Reflection at a graded Si/SiGe junction: regimes and scaling

Dear colleague,

The reflectivity of your graded junction depends on two dimensionless numbers, and three limiting formulas cover its regimes. I model the junction by one band with the same effective mass m on both sides and the band edge

V(x) = V₀/(1 + e^(−x/d)), V₀ > 0, d > 0.

The electron comes from the left with energy E, measured from the left edge, and the time factor is e^(−iEt/ħ). For numbers I take an assumed step height V₀ = 0.15 eV and an assumed mass m = 0.2 mₑ. The results below belong to this model. If you quote the width w over which the edge rises from one tenth to nine tenths of V₀, use w = 2d ln 9, because e^(x/d) equals 1/9 and 9 at these two points.

1. Dimensional analysis

The wave equation contains ħ²/2m, V₀, E and d. Their dimensions are energy × length², energy, energy and length. Four quantities with two independent dimensions leave two groups, for which I choose

P = πd√(2mV₀)/ħ,  η = √(E/V₀) + √(E/V₀ − 1).

For E > V₀ we have η > 1. Since √(E/V₀) − √(E/V₀ − 1) = 1/η, the inverse relation is E/V₀ = (η + 1/η)²/4.

Two scaling rules follow. At fixed E and V₀, quadrupling m acts like doubling d. Multiplying E and V₀ by λ leaves R unchanged if d is divided by √λ.

2. The wave equation in hypergeometric form

Let k₁ = √(2mE)/ħ, k₂ = √(2m(E − V₀))/ħ, κ₁ = k₁d and κ₂ = k₂d. Put z = −e^(−x/d), θ = z d/dz and ψ = e^(ik₂x) w(z). Then d/dx = −θ/d, and after multiplication by 1 − z the wave equation becomes

θ(θ − 2iκ₂)w = z[θ + i(κ₁ − κ₂)][θ − i(κ₁ + κ₂)]w.

This is the hypergeometric equation θ(θ + c − 1)w = z(θ + a)(θ + b)w with

a = i(κ₁ − κ₂), b = −i(κ₁ + κ₂), c = 1 − 2iκ₂.

On the far right z → 0. The solution w = F(a,b;c;z), with F = 1 at z = 0, therefore gives the purely transmitted wave e^(ik₂x). The incident and reflected waves sit at z → −∞, outside the circle where the power series converges.

3. Continuation to infinity

The Barnes integral connects the two ends:

F(a,b;c;z) = Γ(c)/(Γ(a)Γ(b)) · (1/2πi) ∫ Γ(a+s)Γ(b+s)Γ(−s)/Γ(c+s) · (−z)^s ds, |arg(−z)| < π.

The contour runs from −i∞ to i∞, with the poles of Γ(a+s) and Γ(b+s) on its left and those of Γ(−s) on its right. Our a and b are imaginary, so the contour is indented around the poles at s = 0, −a and −b, which are distinct for V₀ > 0.

By the reflection formula for Γ, the factor multiplying (−z)^s is bounded, away from the poles, by a power of |s| times e^(−π|Im s|). For |z| < 1 the contour can be closed on the right. The residues at s = n then reproduce the power series of F. For |z| > 1 it can be closed on the left. The pole at s = −a − n contributes

(−1)ⁿ/n! · Γ(a+n)Γ(b−a−n)/Γ(c−a−n) · (−z)^(−a−n).

Summing over n, and adding the poles at s = −b − n, gives for a − b not an integer

F(a,b;c;z) = Γ(c)Γ(b−a)/(Γ(b)Γ(c−a)) · (−z)^(−a) F(a,a−c+1;a−b+1;1/z) + (a ↔ b).

Here a − b = 2iκ₁, so the condition holds. On the far left (−z)^(−a) = e^(i(k₁−k₂)x) and (−z)^(−b) = e^(−i(k₁+k₂)x). Hence ψ → A e^(ik₁x) + B e^(−ik₁x), with

A = Γ(c)Γ(b−a)/(Γ(b)Γ(c−a)),  B = Γ(c)Γ(a−b)/(Γ(a)Γ(c−b)).

For real y ≠ 0, |Γ(iy)Γ(1+iy)| = π/|sinh πy|. The factors Γ(±2iκ₁) have equal modulus and cancel in |B/A|, so

R = |B/A|² = sinh²[πd(k₁ − k₂)]/sinh²[πd(k₁ + k₂)].

With πd(k₁ + k₂) = Pη and πd(k₁ − k₂) = P/η, this is

R = [sinh(P/η)/sinh(Pη)]².

The transmitted flux fraction is T = k₂/(k₁|A|²) = sinh(2πκ₁) sinh(2πκ₂)/sinh²[π(κ₁ + κ₂)], and R + T = 1.

For 0 < E < V₀, set κ₂ = iq with q > 0. Then b = a*, and c is real. The numerator and denominator of |B/A| have equal modulus, so R = 1.

4. Small and large grading length

Sharp step. For P → 0 at fixed η, sinh u = u(1 + u²/6 + …) gives

R = η⁻⁴ [1 − (P²/3)(η² − η⁻²) + O(P⁴)].

The leading term is the abrupt-step value [(k₁ − k₂)/(k₁ + k₂)]². Grading lowers it in proportion to d².

Smooth step. Splitting off the growing exponentials gives the identity

R = e^(−4πk₂d) [(1 − e^(−2P/η))/(1 − e^(−2Pη))]².

For P → ∞ at fixed η > 1 it becomes R = e^(−4πk₂d)[1 − 2e^(−2P/η) + …]. The wave number on the high side, k₂, sets the decay with d.

Middle regime. If P/η ≪ 1 ≪ Pη, the numerator is expanded as for a sharp step and the denominator as for a smooth one:

R = 4(P/η)² e^(−2Pη) [1 + P²/(3η²) + 2e^(−2Pη) + …].

Since m enters through P alone, the limits of small and large m at fixed E, V₀ and d are those of small and large d.

5. Low and high energy

Near threshold, write Δ = E/V₀ − 1 and η = e^ϑ, so that ϑ = arsinh √Δ. The logarithm of R is odd in ϑ, which removes its quadratic term:

ln R = −4ϑ P coth P + O(ϑ³),
R = 1 − 4√Δ P coth P + 8Δ P² coth² P + O(Δ^(3/2)).

Transmission therefore opens as the square root of E − V₀. Its coefficient is 4 for P → 0 and grows as 4P for P → ∞.

For E → ∞ at fixed P, η = 2√(E/V₀) − ½√(V₀/E) + …, and the middle formula gives

R = P²(V₀/E) e^(−4P√(E/V₀)) [1 + P√(V₀/E) + O(V₀/E)].

6. Low and high step

Let V₀ → 0 at fixed E and d, with v = V₀/E. Then κ₂ = κ₁(1 − v/2 − v²/8 − …), and

R = (v/4)² [2πκ₁/sinh 2πκ₁]² {1 + v[½ + πκ₁ coth 2πκ₁] + O(v²)}.

The first bracket equals the integral of cos(2κ₁u)/(4cosh²(u/2)) over all u = x/d. It is the Fourier transform of the normalised slope of the band edge at wave number 2k₁. Grading suppresses reflection from a low step because a smooth slope has little weight there.

In the opposite direction, raising V₀ towards E leads to the threshold law of section 5, and R = 1 once V₀ exceeds E.

7. Where the crossovers lie

I place a crossover where an argument of a hyperbolic sine equals 1. With d* = ħ/(π√(2mV₀)), so that P = d/d*, the boundaries at fixed energy are

sharp to middle: d = d*/η,
middle to smooth: d = d*η.

The middle window spans a factor η² in d and closes at threshold.

At fixed d the starting regime depends on P. For P < 1 a rising energy leads from sharp to middle at η = 1/P. For P > 1 it leads from smooth to middle at η = P. Both cases have the same crossover energy,

E× = (V₀/4)(P + 1/P)².

The threshold region has its own scale. The linear term in √Δ reaches 1 at

E − V₀ = V₀ [tanh P/(4P)]².

This tends to V₀/16 for P → 0, independent of d, and to ħ²/(32π²md²) for P → ∞, independent of V₀.

8. Numbers for the model junction

The length that separates the two kinds of junction is d* = 0.359 nm. At E = 0.2 eV one has η = 1.73, and the abrupt step reflects R = 0.111. The boundaries are d = 0.207 nm (sharp to middle) and d = 0.621 nm (middle to smooth). Each line below gives the full result, followed by the formula of section 4 for that regime with the corrections written there.

d = 0.05 nm: P = 0.139, R = 0.109; sharp formula 0.109
d = 0.2 nm: P = 0.558, R = 0.0850; sharp formula 0.0804
d = 0.5 nm: P = 1.39, R = 0.0260; middle formula 0.0255
d = 1 nm: P = 2.79, R = 0.00147; smooth formula 0.00147
d = 2 nm: P = 5.58, R = 2.55 × 10⁻⁶; smooth formula 2.55 × 10⁻⁶

In all five lines the limiting formula lies within one tenth of the full result.

Reflection has dropped to half its abrupt value at d = 0.330 nm, a tenth-to-nine-tenths width of 1.45 nm. In the smooth regime the leading exponential falls by a factor e for each additional 0.155 nm of d.

The grading length d is varied in the plot at fixed E = 0.2 eV, V₀ = 0.15 eV and m = 0.2 mₑ, and the full R is compared with the leading terms of section 4, without their corrections. The full curve leaves the abrupt-step value as d grows, runs somewhat above the middle term between the two marked boundaries, and approaches the smooth exponential from below.

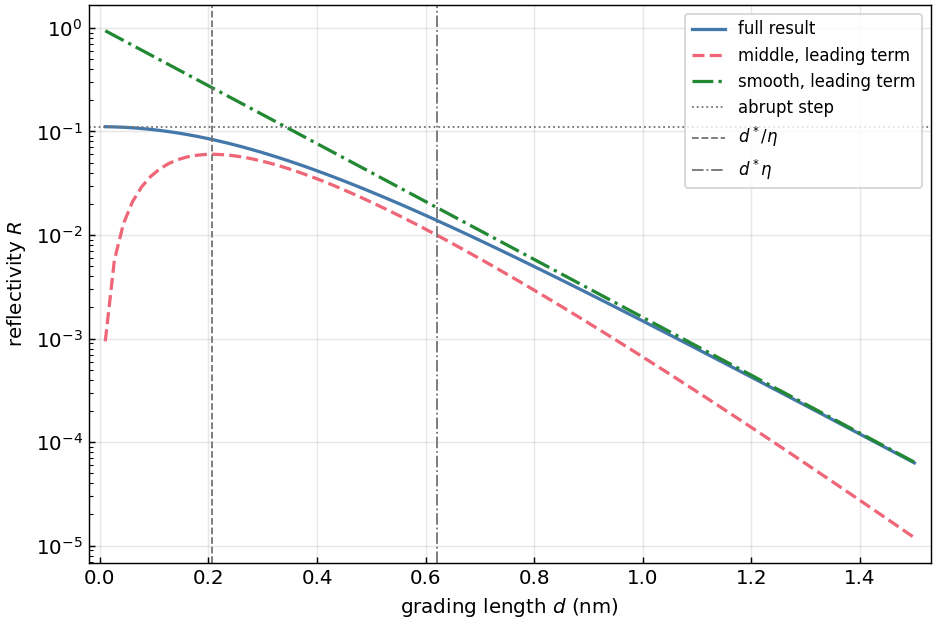

For an energy sweep at d = 1 nm, the threshold scale is E − V₀ = 1.19 meV, and the smooth regime gives way to the middle one at E× = 0.371 eV. At d = 0.2 nm the sharp regime ends at E× = 0.207 eV.

To compare samples within this model, plot R against P at fixed η. Junctions with different m, V₀ and d then fall on one curve, provided E/V₀ is the same for all of them.